Two ions in a simple metal interact through the electrons that screen them. At large distance $R$, the pair energy and force approach the Friedel tail,

$$\phi\simeq\frac{C\cos 2k_FR}{R^3},\qquad f\simeq\frac{2k_FC\sin 2k_FR}{R^3},$$

where $k_F$ is the Fermi wave number. The data sheet compares this tail with the full integrals for a trivalent model metal at zero temperature, with exchange and correlation left out of the screening. Here $2k_F=3.541$ Å⁻¹ and $2k_FC=2.51$ eV Å².

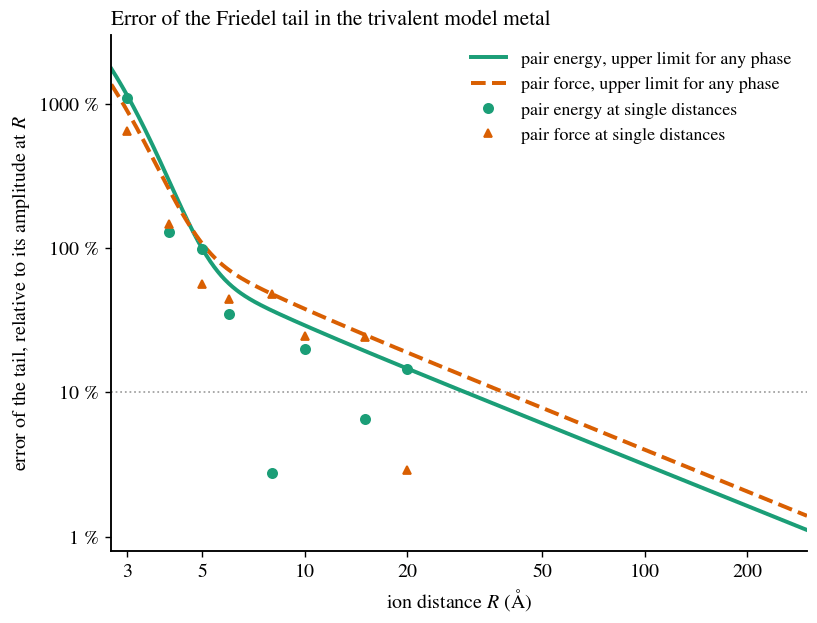

**Problem.** 
(a) From what distance are both energy and force safe to 10% of the tail's amplitude, whatever the phase? 
(b) Explain the heights of the two markers at 8 Å and at 20 Å. 
(c) From what distance is the force of one pair safe to 0.001 eV/Å?

**Solution.**

(a) Follow each curve down to the dotted line. The solid one arrives first, so the dashed one decides: $R\gtrsim 40$ Å.

(b) The leading correction runs a quarter period out of phase with the tail. At 8 Å the phase is $3.541\times8=28.33$, close to $9\pi=28.27$. The cosine is near an extremum, so the energy's correction, which goes as the sine, almost vanishes. For the force the roles are exchanged, and its marker sits on its limit. At 20 Å the phase is $70.82$, close to $22.5\pi=70.69$, and the markers trade places. A single distance therefore tests the phase as much as the formula.

(c) At 10 Å the dashed curve reads about 40%. The force amplitude there is $2.51/10^3=0.0025$ eV/Å, so the error is at most about

$$0.4\times0.0025=0.0010\ \text{eV/Å}.$$

Farther out, both factors fall. The answer is $R\gtrsim10$ Å.

**Result.** In this model the tail serves from about 40 Å if its shape must be right to 10%, but already from about 10 Å if only a small absolute error per pair matters.